\section*{The result and its symbols}

\paragraph{What is claimed.} A well has two in-plane valleys, spin degeneracy 2 and no spin-orbit coupling. In the limits of isolated and of strongly mixed valleys, quantum interference changes its conductivity in a perpendicular field $B$ by
\begin{equation}
\sigma(B)-\sigma(0)=\alpha\,G_0\left[\psi\!\left(\tfrac12+\frac{B_\varphi}{B}\right)+\ln\frac{B}{B_\varphi}\right],\qquad
G_0=\frac{e^2}{2\pi^2\hbar},\quad B_\varphi=\frac{\hbar}{4eL_\varphi^2}.
\label{main}
\end{equation}
Here $e>0$, $B>0$, $\psi$ is the digamma function and $L_\varphi^2=D_*\tau_\varphi$, with $\tau_\varphi$ the phase-coherence time. Both $\alpha$ and $D_*$ depend on valley mixing. Let valley $a$ have the diffusion tensor $\mathrm{diag}(D_{a,x},D_{a,y})$. The model AlAs well has valley $X$ with $(D_l,D_t)$ and valley $Y$ with $(D_t,D_l)$. Define
\begin{equation}
D_g=\sqrt{D_lD_t},\qquad \bar D=\tfrac12(D_l+D_t),\qquad \kappa=\bar D/D_g\ge 1 .
\end{equation}
Then
\begin{equation}
\text{isolated: }\ \alpha=2\kappa,\ D_*=D_g;\qquad
\text{strongly mixed: }\ \alpha=1,\ D_*=\bar D .
\label{limits}
\end{equation}
For isotropic valleys $\kappa=1$, and the isolated value is the valley number, $\alpha=g_v=2$. Perpendicular ellipses raise it above 2.

\paragraph{Why one valley can interfere with itself.} The model places the valley centres at the points $X=(2\pi/a_0)(1,0,0)$ and $Y=(2\pi/a_0)(0,1,0)$ of the zinc-blende lattice with lattice constant $a_0$. Since $2X$ and $2Y$ are reciprocal-lattice vectors, time reversal returns each valley to itself. With $\mathbf k$ measured from the valley centre, it maps $\mathbf k$ to $-\mathbf k$ in the same valley. The clean well is taken to leave the two valleys uncoupled, so that disorder does the mixing.

\paragraph{The disorder.} In the valley basis the short-range disorder is a real symmetric matrix $U_{ab}(\mathbf r)$ of zero mean. Its independent elements have correlators $W_0\delta(\mathbf r-\mathbf r')$ for $a=b$ and $W_i\delta(\mathbf r-\mathbf r')$ for $a\ne b$. With $\nu$ the density of states per spin and valley,
\begin{equation}
\frac1\tau=\frac{2\pi\nu}{\hbar}(W_0+W_i),\qquad
\frac1{\tau_i}=\frac{2\pi\nu}{\hbar}W_i,\qquad \tau\ll\tau_i .
\end{equation}
Scattering is isotropic over each Fermi contour, so $D_{a,x}=\tau\langle v_x^2\rangle_a$, where the average runs over the contour with density-of-states weight.

\section*{First derivation: Cooperon and pair Landau levels}

\paragraph{Where the prefactor starts.} For weak disorder the retarded-advanced part of the Kubo formula is
\begin{equation}
\sigma_{xx}=\frac{e^2\hbar}{\pi L^2}\,\mathrm{Tr}\left\langle v_xG^Rv_xG^A\right\rangle ,
\end{equation}
with the spin factor 2 included, the trace over orbital and valley states, and $L^2$ the area. The averaged functions are $G^{R,A}=(-\xi\pm i\hbar/2\tau)^{-1}$, where $\xi$ is the energy from the Fermi level. Since $\int|G|^2d\xi=2\pi\tau/\hbar$, the bare bubble gives $2e^2\nu\sum_aD_{a,x}$, the Drude value.

\paragraph{The step from ladder to diffusion pole.} In a maximally crossed diagram the advanced line meets the scatterers in reverse order. Turning that line round makes a ladder of total pair momentum $\mathbf q$. One link in valley $a$ is
\begin{equation}
P_a(\mathbf q)=\int\!\frac{d^2k}{(2\pi)^2}\,G^R(\mathbf k)G^A(\mathbf q-\mathbf k)
=\frac{2\pi\nu\tau}{\hbar}\left\langle\frac1{1+i\tau\mathbf v\cdot\mathbf q}\right\rangle_a .
\end{equation}
The average of the linear term vanishes because $\mathbf v$ is odd in $\mathbf k$. To second order in $\mathbf q$, and with a pair-decay rate $1/\tau_\varphi$ added,
\begin{equation}
P_a=\frac{2\pi\nu\tau}{\hbar}\left[1-\tau\left(D_{a,x}q_x^2+D_{a,y}q_y^2+\frac1{\tau_\varphi}\right)\right].
\end{equation}

\paragraph{The valley matrix.} For pairs with both lines in one valley, the rungs form a matrix $W$ with diagonal $W_0$ and off-diagonal $W_i$. To first order in $\tau/\tau_i$,
\begin{equation}
W^{-1}=\frac{2\pi\nu\tau}{\hbar}\left(1+\frac{\tau}{\tau_i}K\right),\qquad
K=\begin{pmatrix}1&-1\\-1&1\end{pmatrix}.
\end{equation}
The summed ladder is therefore
\begin{equation}
\Gamma=(W^{-1}-P)^{-1}=\frac{\hbar}{2\pi\nu\tau^2}\,C,\qquad
C^{-1}=\mathrm{diag}(h_X,h_Y)+\frac1{\tau_\varphi}+\frac{K}{\tau_i},
\label{coop}
\end{equation}
where $h_a=D_{a,x}q_x^2+D_{a,y}q_y^2$. The one-rung term in $\Gamma$ is not a crossed diagram, but it is independent of field and cancels in the difference.

\paragraph{What happens to pairs split between valleys.} A rung that keeps such a pair as $(X,Y)$ needs $\langle U_{XX}U_{YY}\rangle=0$. The rung that exchanges its members has weight $W_i$. By the Cauchy--Schwarz inequality the mixed link is at most $2\pi\nu\tau/\hbar$ in magnitude. Successive terms thus shrink by a factor no larger than $\tau/\tau_i$, so this sector has no diffusion pole. The pole terms are the ones kept here.

\paragraph{Closing the diagram.} The ladder begins with the pair (initial valley, final valley) and ends with the reversed pair. A same-valley pair therefore enters through the diagonal element $C_{aa}$. At small $q$ the two current vertices carry $v_x(\mathbf k)$ and $v_x(-\mathbf k)=-v_x(\mathbf k)$, which gives the minus sign. The four external functions give
\begin{equation}
\int_{-\infty}^{\infty}\frac{d\xi}{[\xi^2+(\hbar/2\tau)^2]^2}=\frac{4\pi\tau^3}{\hbar^3}.
\end{equation}
Multiplication by $(e^2\hbar/\pi)\,\nu\langle v_x^2\rangle_a$ and by $\hbar/(2\pi\nu\tau^2)$ yields
\begin{equation}
\delta\sigma_{xx}=-\frac{2e^2}{\pi\hbar}\sum_aD_{a,x}\int\!\frac{d^2q}{(2\pi)^2}\,C_{aa}(\mathbf q).
\label{kubo}
\end{equation}
Diagrams with one further impurity line across the current vertices contain a sum over $\mathbf k$ of an odd velocity times even functions. They vanish at $q=0$.

\paragraph{Why the pair has charge $2e$, and what anisotropy does.} After the advanced line is turned, the vector-potential phases of both lines add. Hence $\mathbf q$ becomes $\boldsymbol\Pi=-i\nabla+2e\mathbf A/\hbar$, with $[\Pi_x,\Pi_y]=-2ieB/\hbar$. Put $\Pi_x=(D_g/D_{a,x})^{1/2}\Pi_x'$ and $\Pi_y=(D_g/D_{a,y})^{1/2}\Pi_y'$. The product of the two factors is 1, so the commutator is unchanged and
\begin{equation}
D_{a,x}\Pi_x^2+D_{a,y}\Pi_y^2=D_g(\Pi_x'^2+\Pi_y'^2)\ \longrightarrow\ \frac{4eBD_g}{\hbar}\left(n+\tfrac12\right),\quad n=0,1,2,\dots
\end{equation}
Each level holds $eB/(\pi\hbar)$ states per area.

\paragraph{Isolated valleys: the sum and its cut-off.} For $1/\tau_i=0$, let $x=B_\varphi/B$ with $D_*=D_g$. The first $N$ levels replace the same number of zero-field states, so
\begin{equation}
\int\!\frac{d^2q}{(2\pi)^2}C_{aa}\Big|_{0}^{B}
=\frac1{4\pi D_g}\lim_{N\to\infty}\left[\sum_{n=0}^{N-1}\frac1{n+\frac12+x}-\int_0^N\!\frac{ds}{s+x}\right].
\end{equation}
The sum is $\psi(N+\tfrac12+x)-\psi(\tfrac12+x)$ and the integral is $\ln[(N+x)/x]$. The terms in $N$ cancel in the limit, which leaves $\ln x-\psi(\tfrac12+x)$. Insertion in \eqref{kubo} gives \eqref{main} with
\begin{equation}
\alpha=\sum_a\frac{D_{a,x}}{\sqrt{D_{a,x}D_{a,y}}}=\frac{D_l+D_t}{\sqrt{D_lD_t}}=2\kappa .
\end{equation}

\paragraph{Strong mixing: one mode survives.} Rotate \eqref{coop} to the valley-symmetric and valley-antisymmetric combinations. The antisymmetric one acquires the rate $2/\tau_i$. With $\Delta=(h_X-h_Y)/2$, elimination of that mode leaves for the symmetric one
\begin{equation}
C_{ss}^{-1}=\bar D\,\Pi^2+\frac1{\tau_\varphi}-\Delta\left(\bar D\,\Pi^2+\frac1{\tau_\varphi}+\frac2{\tau_i}\right)^{-1}\!\Delta .
\end{equation}
On any fixed set of levels the last term vanishes as $\tau_i\to0$, with $\tau\ll\tau_i$ kept. Each valley holds half of the mode, so $C_{aa}\to\tfrac12C_{ss}$. The weight in \eqref{kubo} becomes $\tfrac12(D_l+D_t)=\bar D$. The level sum supplies $1/(4\pi\bar D)$, and the product gives $\alpha=1$ with $D_*=\bar D$.

\section*{Second derivation: echoes and areas of random loops}

\paragraph{The echo in momentum space.} Start an electron in the plane wave $\mathbf k$ of valley $a$. A scattering sequence from $\mathbf r_1$ to $\mathbf r_n$ that ends in $\mathbf k'$ of the same valley has a time-reversed partner with equal internal amplitude. Their phase difference is $(\mathbf k+\mathbf k')\cdot(\mathbf r_1-\mathbf r_n)$. With $\mathbf k'=-\mathbf k+\mathbf q$ and $\mathbf R=\mathbf r_1-\mathbf r_n$, interference adds to the classical probability of $\mathbf k'$ the fraction $\langle e^{i\mathbf q\cdot\mathbf R}\rangle$. Summed over $\mathbf q$, this fraction selects closed loops:
\begin{equation}
\sum_{\mathbf q}p_a(t)\left\langle e^{i\mathbf q\cdot\mathbf R}\right\rangle=L^2w_a(t).
\end{equation}
Here $p_a(t)$ is the probability of being in the starting valley, and $w_a(t)$ is the probability density for being back at the origin in that valley. A sequence that ends in the other valley has a reverse that starts in the other valley, so it supplies no partner.

\paragraph{The weight of the echo.} At fixed energy a state has the probability $A(\xi)/(2\pi\nu L^2)$ within its valley, where
\begin{equation}
A(\xi)=\frac{\hbar/\tau}{\xi^2+(\hbar/2\tau)^2},\qquad
\int_{-\infty}^{\infty}\left(\frac{A}{2\pi}\right)^2d\xi=\frac{\tau}{\pi\hbar}.
\end{equation}
One factor $A$ belongs to the initial state and one to the echo. Because the echo has velocity $-\mathbf v$,
\begin{equation}
\delta\langle v_x(t)v_x(0)\rangle_a=-\langle v_x^2\rangle_a\frac{\tau}{\pi\hbar\nu}\,w_a(t).
\end{equation}
Probability is conserved by removing an equal weight evenly from the Fermi contours, and this even part carries no mean velocity.

\paragraph{From velocity memory to conductivity.} The diffusion constant is the time integral of the velocity correlation, and Einstein's relation reads $\sigma=2e^2\nu\sum_aD_{a,x}$. With coherence decaying as $e^{-t/\tau_\varphi}$,
\begin{equation}
\delta\sigma_{xx}=-\frac{2e^2}{\pi\hbar}\sum_aD_{a,x}\int_0^\infty\!dt\,e^{-t/\tau_\varphi}w_a(t).
\label{time}
\end{equation}
The lower limit is meant for the field difference, whose integrand stays finite at $t=0$.

\paragraph{The mean phase of a loop.} A loop of signed area $S$ and its reverse differ in phase by $2eBS/\hbar$. Take first isotropic diffusion with constant $D$. For a closed path of duration $t$, write the $n$-th Fourier component as
\begin{equation}
x_n=a_n\cos\frac{2\pi ns}{t}+b_n\sin\frac{2\pi ns}{t},\qquad
y_n=c_n\cos\frac{2\pi ns}{t}+d_n\sin\frac{2\pi ns}{t}.
\end{equation}
The Brownian weight $\exp[-\int(\dot x^2+\dot y^2)\,ds/4D]$ makes the coefficients independent Gaussians of variance $Dt/(\pi^2n^2)$. The area is
\begin{equation}
S=\oint x\,dy=\sum_{n\ge1}\pi n\,(a_nd_n-b_nc_n).
\end{equation}
For independent Gaussians $u,v$ of variance $w^2$, $\langle e^{i\lambda uv}\rangle=(1+\lambda^2w^4)^{-1/2}$. Each $n$ contains two such products with $\lambda=2\pi neB/\hbar$. Hence
\begin{equation}
\left\langle e^{2ieBS/\hbar}\right\rangle=\prod_{n\ge1}\left(1+\frac{z^2}{\pi^2n^2}\right)^{-1}=\frac{z}{\sinh z},\qquad z=\frac{2eBDt}{\hbar}.
\label{area}
\end{equation}

\paragraph{Isolated valleys.} Stretching the axes by reciprocal factors makes the diffusion isotropic with constant $D_g$ and preserves every area. Thus $w_a=(4\pi D_gt)^{-1}z/\sinh z$ with $D=D_g$. Since $t/\tau_\varphi=2xz$, equation \eqref{time} gives
\begin{equation}
\sigma(B)-\sigma(0)=G_0\sum_a\frac{D_{a,x}}{D_g}\int_0^\infty\!\frac{dz}{z}\,e^{-2xz}\left(1-\frac z{\sinh z}\right).
\end{equation}
With $u=2z$ the integral becomes
\begin{equation}
\int_0^\infty\!du\left[\frac{e^{-xu}}u-\frac{e^{-(x+1/2)u}}{1-e^{-u}}\right]=\psi\!\left(\tfrac12+x\right)-\ln x .
\end{equation}
The last step subtracts $\ln x=\int_0^\infty(e^{-u}-e^{-xu})\,du/u$ from Gauss's integral $\psi(y)=\int_0^\infty[e^{-u}/u-e^{-yu}/(1-e^{-u})]\,du$ at $y=x+\tfrac12$. The sum over valleys is $2\kappa$, as before.

\paragraph{Strong mixing.} Let the valley label hop at the rate $1/\tau_i$. Over times long compared with $\tau_i$ the electron spends half its time in each valley. Its steps then have the isotropic diffusion constant $\bar D$, and it is in its starting valley with probability $\tfrac12$. Therefore
\begin{equation}
w_a(t)=\frac12\,\frac1{4\pi\bar Dt}\,\frac z{\sinh z},\qquad z=\frac{2eB\bar Dt}{\hbar}.
\end{equation}
Loops shorter than about $\tau_i$ are not yet mixed. Their field-dependent part starts as $z^2$, so their contribution scales as $\int_0^{\tau_i}t\,dt\propto\tau_i^2$ and vanishes in the limit. The sum in \eqref{time} carries $\tfrac12(D_l+D_t)/\bar D=1$, which is $\alpha=1$.

\section*{Between the limits, and numbers}

\paragraph{A crossover in closed form.} For isotropic valleys with equal $D$, the probability of being in the starting valley is $(1+e^{-2t/\tau_i})/2$. Let $F(x)=\psi(\tfrac12+x)-\ln x$ and $B_i=\hbar/(4eD\tau_i)$. Then
\begin{equation}
\sigma(B)-\sigma(0)=G_0\left[F\!\left(\frac{B_\varphi}B\right)+F\!\left(\frac{B_\varphi+2B_i}B\right)\right].
\end{equation}
Both terms are equal for $B_i=0$, which gives $\alpha=2$. The second vanishes as $B_i\to\infty$ at fixed $B$ and $B_\varphi$, which gives $\alpha=1$.

The field ratio $B/B_\varphi$ is varied in the plot for isotropic valleys, with $B_i/B_\varphi$ held at 0, at 5 and in the limit $B_i\to\infty$. The middle curve follows the strongly mixed one at low field. At high field it steepens and runs parallel to the isolated one, below it.

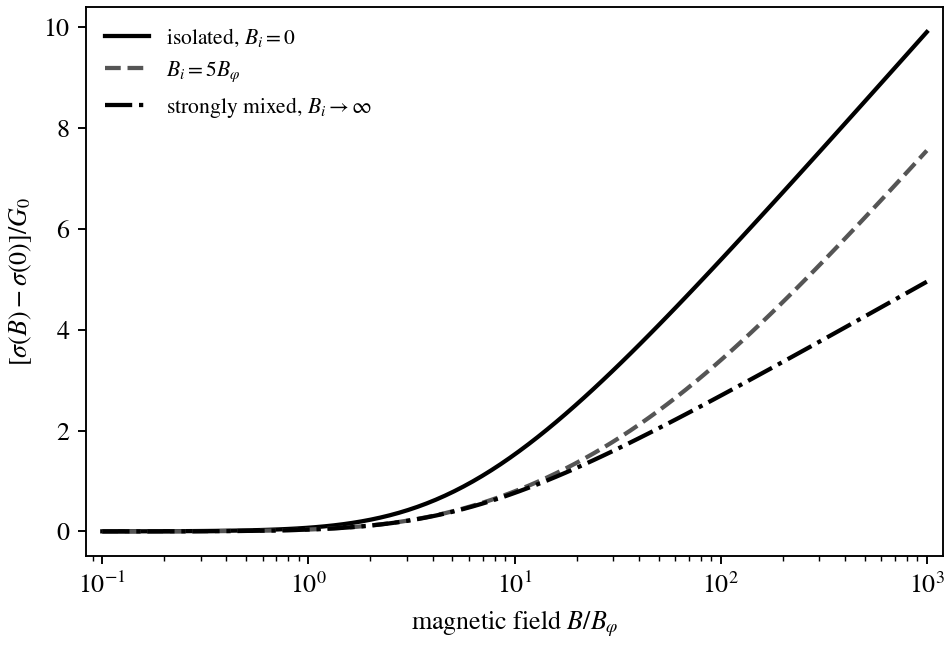

\paragraph{Amplitude and curvature tell different stories.} For $B\gg B_\varphi$ the slope against $\ln B$ is $\alpha G_0$, so isolation multiplies the slope by $2\kappa$. For $B\ll B_\varphi$, $F(x)\to1/(24x^2)$ and
\begin{equation}
\sigma(B)-\sigma(0)\to\frac{\alpha G_0}{24}\left(\frac B{B_\varphi}\right)^2 .
\end{equation}
At equal $\tau_\varphi$ the ratio of isolated to mixed curvature is $2\kappa D_g^2/\bar D^2=2/\kappa$. For $\kappa>2$ the mixed well has the larger curvature, although its $\alpha$ is smaller.

\paragraph{A model well.} Take the sheet density 6 × 10¹¹ cm$^{-2}$ and the field 0.003 T. The assumed masses are $m_l=$ 1 and $m_t=$ 0.2 electron masses. The assumed times are $\tau=$ 3 ps and $\tau_\varphi=$ 100 ps. With four equally filled spin and valley branches,
\begin{equation}
E_F=\frac{\pi\hbar^2n_s}{2\sqrt{m_lm_t}},\qquad D_{l,t}=\frac{E_F\tau}{m_{l,t}},\qquad
\kappa=\frac{m_l+m_t}{2\sqrt{m_lm_t}} .
\end{equation}
This gives $E_F=$ 1.61 meV, $E_F\tau/\hbar=$ 7.32 and $\kappa=$ 1.34. The two limits compare as follows.
\begin{itemize}
\item Isolated: $\alpha=$ 2.68, $B_\varphi=$ 8.68 × 10⁻⁴ T, and a conductivity change of 0.671 in units of $G_0$.
\item Strongly mixed: $\alpha=1$, $B_\varphi=$ 6.47 × 10⁻⁴ T, and a conductivity change of 0.357 in the same units.
\end{itemize}
The slope ratio is 2.68 and the curvature ratio is 1.49. These are values of the model, since they rest on the assumed masses and times.

\section*{What each route assumes}

\paragraph{Shared premises.} Electrons do not interact except through the single rate $1/\tau_\varphi$. Spin-orbit coupling and Zeeman splitting are absent. Both valleys have equal $\nu$, $\tau$ and $\tau_\varphi$, and disorder is short-ranged. The conditions are $E_F\tau/\hbar\gg1$, $\tau\ll\tau_\varphi$, $B\ll\hbar/(4eD_*\tau)$ and cyclotron frequency times $\tau$ much less than 1. The change of the classical Drude conductivity with field is left out. Isolation means that $\tau_i$ is long compared with $\tau_\varphi$. Strong mixing means $\tau\ll\tau_i\ll\tau_\varphi$ and $\tau_i\ll\hbar/(4e\bar DB)$.

\paragraph{The Cooperon route.} It assumes the leading retarded-advanced diagrams, Gaussian disorder with independent valley-matrix elements, and a small-$q$ expansion of each link. The field enters through the pair momentum, and the same number of pair states is counted with and without field.

\paragraph{The loop route.} It assumes that interference survives averaging for time-reversed pairs alone, and that the compensating loss of probability is even in $\mathbf k$. Paths are Brownian on times long compared with $\tau$, and valley changes form a Markov process. The field enters through the area of a loop, so no pair Landau level is needed.